A trap in an insulator can capture an electron from the conduction band while three equivalent vibrational modes shift and, in one version of the model, soften: their frequency drops by a factor of 1.5. The curves show energy along the joint displacement $Q$, for classical nuclei and an electron at the band edge. The parameters are illustrative and describe no identified defect. Capture needs a point where the empty and occupied curves meet; its height above the white minimum is the barrier.

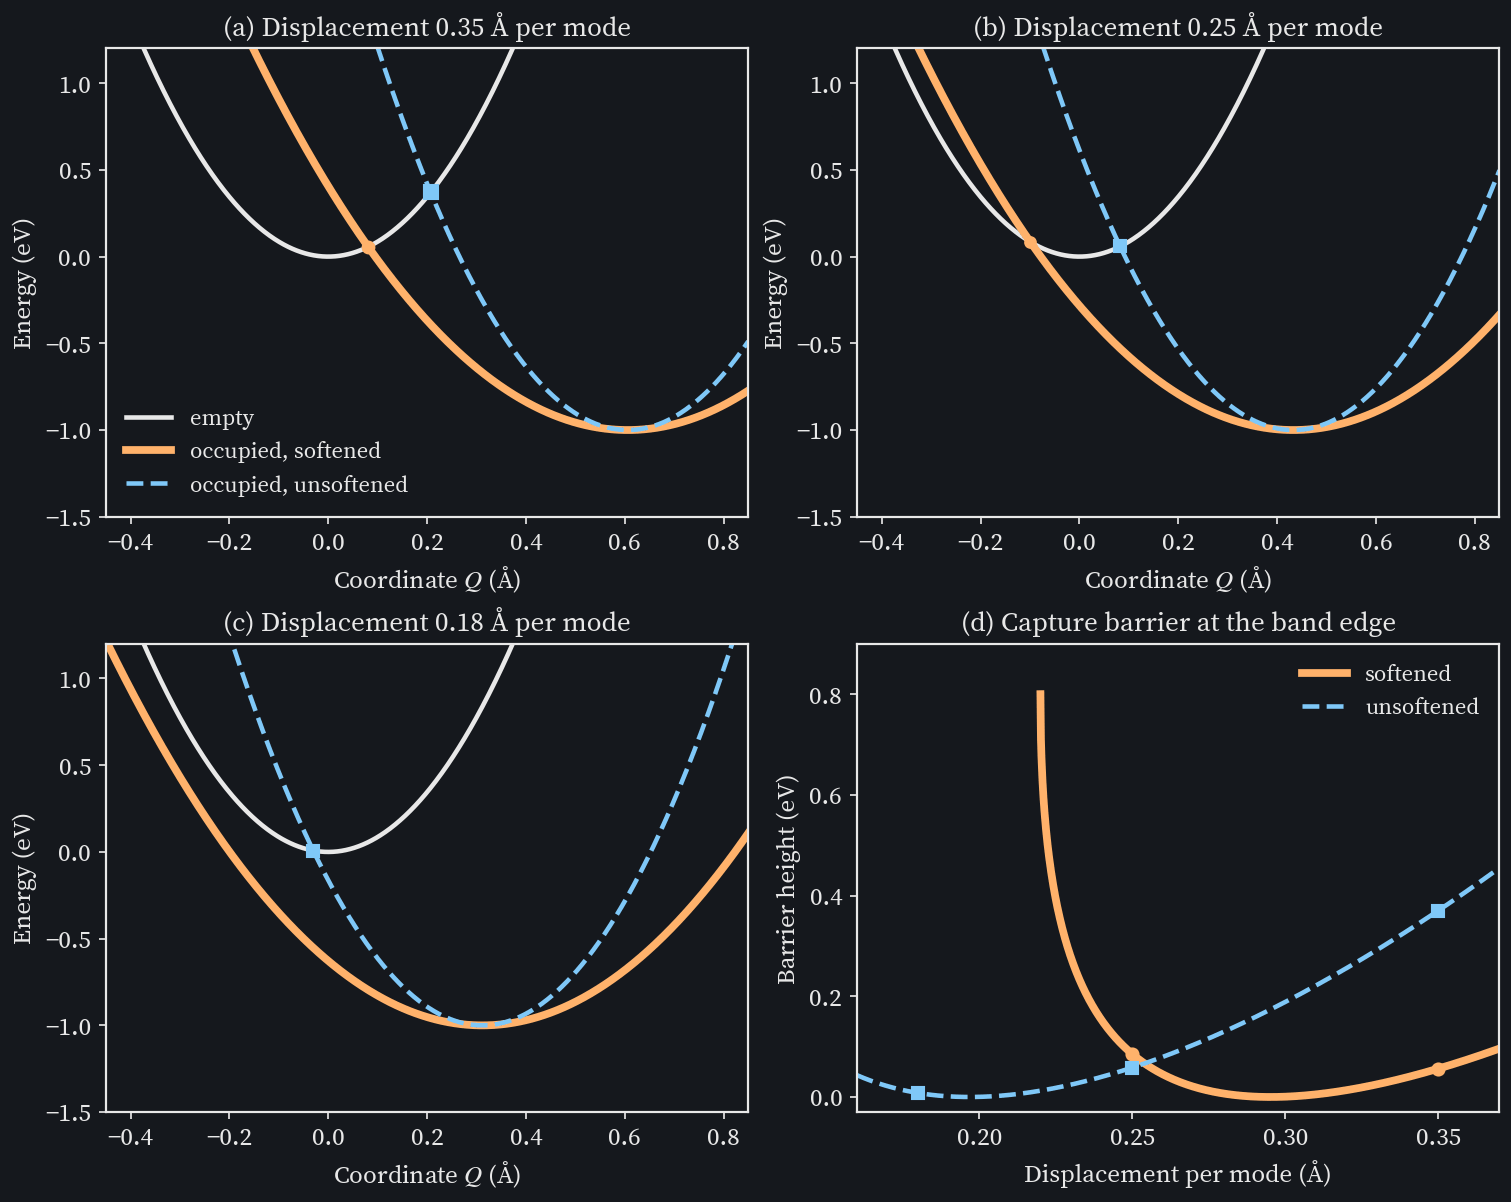

1. **Start at $Q=0$ in panel (b).** The dashed curve passes above the white minimum, the orange one below it. Both occupied curves descend to the right here, so the dashed one meets white on the right and the orange one on the left. The sign of the vertical gap at $Q=0$ tells you the side.

2. **Follow the orange dot from (a) to (b).** It changes sides, so at some displacement in between it must pass through the white minimum, where the barrier vanishes. Panel (d) shows this as the orange curve touching zero.

3. **Compare the two zeros in (d).** Read off both displacements and divide: the ratio is 1.5. At each zero, the occupied curve climbs exactly 1 eV from its own minimum to $Q=0$. A spring 2.25 times softer must be stretched $\sqrt{2.25}=1.5$ times as far to store that energy. Between the zeros, one barrier rises with displacement while the other falls, so the curves cross. Softening lowers the barrier only to the right of that crossing.

4. **Look for the orange dot in (c).** There is none. Two parabolas of equal stiffness, displaced from each other, always meet once, because their difference is a straight line. With unequal stiffness the difference is itself a parabola, with two roots or none. The orange curve in (d) stops where the two roots merge, at a finite height; at smaller displacements, the classical route is gone.

5. **Return to (a) and measure each crossing from the occupied minimum.** This is the emission barrier, and it is always 1 eV more than the capture barrier. Capture and emission share one crossing region, so moving it changes both rates by the same factor. That is why the displacement cancels from their ratio at fixed temperature and Fermi level, provided a crossing exists.

6. **Finally, measure widths in (c), along the line at zero energy.** This lies 1 eV above both occupied minima. Divide the orange width by the dashed one and you find 1.5 again. This factor survives the cancellation: a wider well offers more configurations at the same energy, so the occupied trap spends a smaller share of its time near any crossing. Three modes give $1.5^3=3.375$, the factor by which softening raises the classical capture-to-emission ratio wherever both traps have a crossing, whichever barrier is higher.